Dear colleague,

When the Cl$_2$ flow over your copper stops, the chloride layer still holds dissolved Cl$_2$, and this stock goes on converting copper during the N$_2$ purge. For a layer of thickness $x_0$ at shut-off, the added thickness is $C_0x_0/(2N)$ if the outer surface is sealed and $C_0x_0/(6N)$ if it is a perfect sink. Both results assume $C_0\ll N$. Dropping that assumption multiplies the first by $1-C_0/(12N)$ and the second by $1-13C_0/(60N)$, to first order in $C_0/N$.

\section*{Premises and notation}

The layer is CuCl, formed by $2\,\mathrm{Cu}+\mathrm{Cl_2}\rightarrow 2\,\mathrm{CuCl}$. Let $N$ be the number of Cl$_2$ molecules bound per volume of layer, which is half the number density of CuCl units. Let $C(z,t)$ be the number density of dissolved, unreacted Cl$_2$, with $z$ measured from the outer surface into the layer. The copper interface lies at $z=x(t)$.

I take a flat layer of constant density, a constant diffusivity $D$, no trapping, no loss of the chloride itself, and a reaction at the copper so fast that $C(x,t)=0$. Then
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial z^2},\qquad
N\frac{dx}{dt}=-D\left.\frac{\partial C}{\partial z}\right|_{z=x}.
\label{eq:model}
\end{equation}
The exposure starts from bare copper and holds $C(0,t)=C_0$. During the purge, a sealed surface has $\partial C/\partial z=0$ at $z=0$, and a perfect sink has $C(0,t)=0$. The purge lasts until the dissolved stock is used up. All depths below are thicknesses of chloride. The copper converted per area is $2N$ atoms times that thickness, so the relative corrections are the same for copper.

\section*{Where the assumption enters}

Write $\varepsilon=C_0/N$. The assumption $\varepsilon\ll1$ is used in two places.

First, it fixes the profile at shut-off. If the interface moves slowly compared with diffusion across the layer, the profile is the steady one, $C=C_0(1-z/x_0)$. The stock per area is then $C_0x_0/2$. With a sealed surface all of it reaches the copper, which gives $C_0x_0/(2N)$.

Second, it freezes the interface during the purge. With a sink at $z=0$ and the copper held at $z=x_0$, multiply the diffusion equation by $z$ and integrate over the layer:
\begin{equation}
\frac{d}{dt}\int_0^{x_0} zC\,dz
= D\,x_0\left.\frac{\partial C}{\partial z}\right|_{z=x_0}.
\end{equation}
The right side is $-x_0$ times the flux into the copper. Over the whole purge the copper therefore receives
\begin{equation}
\frac{1}{x_0}\int_0^{x_0} z\,C_0\left(1-\frac{z}{x_0}\right)dz=\frac{C_0x_0}{6}
\end{equation}
molecules per area. That is one third of the stock, and the other two thirds escape.

\section*{Two balances that let the interface move}

Both integrals can be kept without freezing the interface. Because $C(x,t)=0$, the moving upper limit adds nothing to their time derivatives. Equation~(\ref{eq:model}) then gives
\begin{equation}
\frac{d}{dt}\left[\int_0^{x} C\,dz+Nx\right]
=-D\left.\frac{\partial C}{\partial z}\right|_{z=0},
\label{eq:zero}
\end{equation}
\begin{equation}
\frac{d}{dt}\left[\int_0^{x} zC\,dz+\frac{N x^2}{2}\right]=D\,C(0,t).
\label{eq:first}
\end{equation}
The right side of (\ref{eq:zero}) vanishes for a sealed surface, and that of (\ref{eq:first}) vanishes for a sink. In each case the bracket keeps its value through the purge. At the end $C=0$, so the final thicknesses follow from the profile at shut-off:
\begin{equation}
x_{\mathrm{seal}}=x_0+\frac{1}{N}\int_0^{x_0}C\,dz,\qquad
x_{\mathrm{sink}}^2=x_0^2+\frac{2}{N}\int_0^{x_0}zC\,dz.
\label{eq:final}
\end{equation}
No condition on $\varepsilon$ has been used here. What remains is to correct the profile.

\section*{The profile at shut-off}

During the exposure, set $C=C_0\,g(u)$ with $u=z/x(t)$. Equation~(\ref{eq:model}) becomes
\begin{equation}
g''=-\frac{x\dot x}{D}\,u\,g',\qquad
\frac{x\dot x}{D}=-\varepsilon\,g'(1),\qquad g(0)=1,\quad g(1)=0.
\label{eq:g}
\end{equation}
The second relation makes $x\dot x$ constant, so the form is consistent with growth from zero thickness. At order zero $g=1-u$ and $g'=-1$. Putting this into the right side gives $g''=\varepsilon u$, and with the two boundary values
\begin{equation}
g(u)=1-u-\frac{\varepsilon}{6}\,(u-u^3)+O(\varepsilon^2).
\end{equation}
The profile sags below the straight line, because the stock has to fill a layer that is growing. The two integrals needed are
\begin{equation}
\int_0^1 g\,du=\frac12-\frac{\varepsilon}{24},\qquad
\int_0^1 u\,g\,du=\frac16-\frac{\varepsilon}{45},
\end{equation}
each up to terms of order $\varepsilon^2$.

\section*{The first correction}

For the sealed surface, (\ref{eq:final}) gives the added thickness
\begin{equation}
\Delta_{\mathrm{seal}}=\frac{C_0x_0}{2N}\left(1-\frac{\varepsilon}{12}+O(\varepsilon^2)\right).
\label{eq:seal}
\end{equation}
The whole correction comes from the sagging profile. The motion of the interface during the purge does not matter here, since every stored molecule ends at the copper wherever the copper is.

For the sink,
\begin{equation}
\Delta_{\mathrm{sink}}=x_0\left[\sqrt{1+\frac{\varepsilon}{3}-\frac{2\varepsilon^2}{45}}-1\right]
=\frac{C_0x_0}{6N}\left(1-\frac{13\,\varepsilon}{60}+O(\varepsilon^2)\right).
\label{eq:sink}
\end{equation}
The coefficient has two parts. The sagging profile contributes $2/15$. The remaining $1/12$ comes from the moving interface: factoring $x_{\mathrm{sink}}^2-x_0^2$ in (\ref{eq:final}) shows that the frozen distance $x_0$ is replaced by the mean of $x_0$ and $x_{\mathrm{sink}}$, which is larger. The copper retreats from the stock, and more of the stock leaves through the outer surface.

Since the stock equals $N\Delta_{\mathrm{seal}}$, the fraction that escapes into the purge is
\begin{equation}
f=1-\frac{\Delta_{\mathrm{sink}}}{\Delta_{\mathrm{seal}}}
=\frac23+\frac{2\,\varepsilon}{45}+O(\varepsilon^2).
\end{equation}

\section*{The complete result for comparison}

Equation~(\ref{eq:g}) can also be solved without expanding. Put $x\dot x/D=2\lambda^2$. Then $g'(u)=g'(0)\,e^{-\lambda^2u^2}$ and $g'(1)=-2\lambda^2/\varepsilon$. The drop of $g$ from 1 to 0 requires
\begin{equation}
\sqrt{\pi}\,\lambda\,e^{\lambda^2}\,\mathrm{erf}(\lambda)=\varepsilon .
\label{eq:lambda}
\end{equation}
The left side rises steadily from zero for $\lambda>0$, so there is one positive root. Integrating $g$ by parts and using $ug'=-g''/(2\lambda^2)$ gives
\begin{equation}
\int_0^1 g\,du=\frac{g'(1)-g'(0)}{2\lambda^2}=\frac{e^{\lambda^2}-1}{\varepsilon},
\qquad
\Delta_{\mathrm{seal}}=x_0\left(e^{\lambda^2}-1\right).
\label{eq:sealfull}
\end{equation}

For the sink, apply (\ref{eq:first}) from the start of the exposure, of duration $t_{\mathrm e}$, to the end of the purge. The bracket starts at zero and the surface term acts during the exposure, so
\begin{equation}
x_{\mathrm{sink}}^2=\frac{2DC_0t_{\mathrm e}}{N}.
\label{eq:parabola}
\end{equation}
Integrating $x\dot x=2\lambda^2D$ gives $x_0^2=4\lambda^2Dt_{\mathrm e}$, and therefore
\begin{equation}
\Delta_{\mathrm{sink}}=x_0\left(\sqrt{\frac{\varepsilon}{2\lambda^2}}-1\right).
\label{eq:sinkfull}
\end{equation}

\section*{Size in the chloride layer}

Take a layer of 30 nm at shut-off. I have no measured solubility or density for the chloride, so the numbers belong to a model layer with an assumed $N$ of 10²² cm$^{-3}$. Two assumed solubilities show how the correction grows: model A has $C_0$ equal to 10²¹ cm$^{-3}$, and model B has 5 × 10²¹ cm$^{-3}$. The ratio $\varepsilon$ is 0.10 in A and 0.50 in B. The diffusivity is not needed, because $x_0$ is given and the purge runs to completion.

The added thicknesses, in nm, are as follows. ``Leading'' means the result for $C_0\ll N$, ``corrected'' means (\ref{eq:seal}) and (\ref{eq:sink}) cut after the term in $\varepsilon$ inside the bracket, and ``complete'' means (\ref{eq:sealfull}) and (\ref{eq:sinkfull}).

\begin{center}
\begin{tabular}{llccc}
\hline
Model & Surface & Leading & Corrected & Complete\\
\hline
A & sealed & 1.5000 & 1.4875 & 1.4879\\
A & sink & 0.5000 & 0.4892 & 0.4896\\
B & sealed & 7.5000 & 7.1875 & 7.2340\\
B & sink & 2.5000 & 2.2292 & 2.2729\\
\hline
\end{tabular}
\end{center}

In model A the first correction lowers the sealed depth by 0.83 per cent and the sink depth by 2.2 per cent. As a thickness, the sink correction is 0.011 nm. In model B the two reductions are 4.2 and 11 per cent, and the sink correction is 0.27 nm. In all four rows the complete depth lies between the corrected and the leading one, so the first correction goes in the right direction and slightly too far.

The added thickness, divided by its leading value for the same surface, is plotted against $\varepsilon$, with models A and B marked; this ratio does not depend on $x_0$. The sink curves fall faster than the sealed ones. For each surface the complete curve bends away above the corrected straight line as $\varepsilon$ grows.

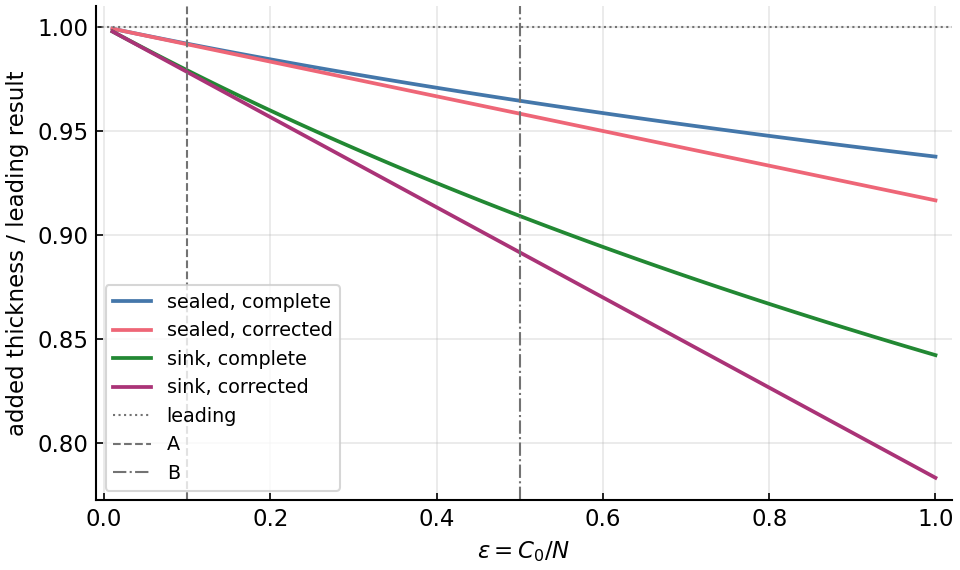

In both models the escaping fraction changes, relative to its value for $C_0\ll N$, by less than the sealed depth does and by less than a third as much as the sink depth. From the complete formulas this fraction is 0.6710 in model A and 0.6858 in model B, against 0.6667 for $C_0\ll N$. 

\section*{What this means for your thickness plots}

Equation~(\ref{eq:parabola}) holds for any $\varepsilon$ within the premises above. If the purge acts as a perfect sink and runs to completion, the square of the final chloride thickness plotted against exposure time is a straight line through the origin with slope $2DC_0/N$. The thickness at shut-off also gives a straight line, but with the smaller slope $4\lambda^2D$. The ratio of the two slopes is
\begin{equation}
\frac{x_{\mathrm{sink}}^2}{x_0^2}=\frac{\varepsilon}{2\lambda^2}
=1+\frac{\varepsilon}{3}-\frac{2\varepsilon^2}{45}+O(\varepsilon^3),
\end{equation}
which is 1.033 in model A and 1.157 in model B. Measuring both thicknesses thus yields $C_0/N$ without knowing $D$: the slope ratio fixes $\lambda$ and $\varepsilon$ together through (\ref{eq:lambda}).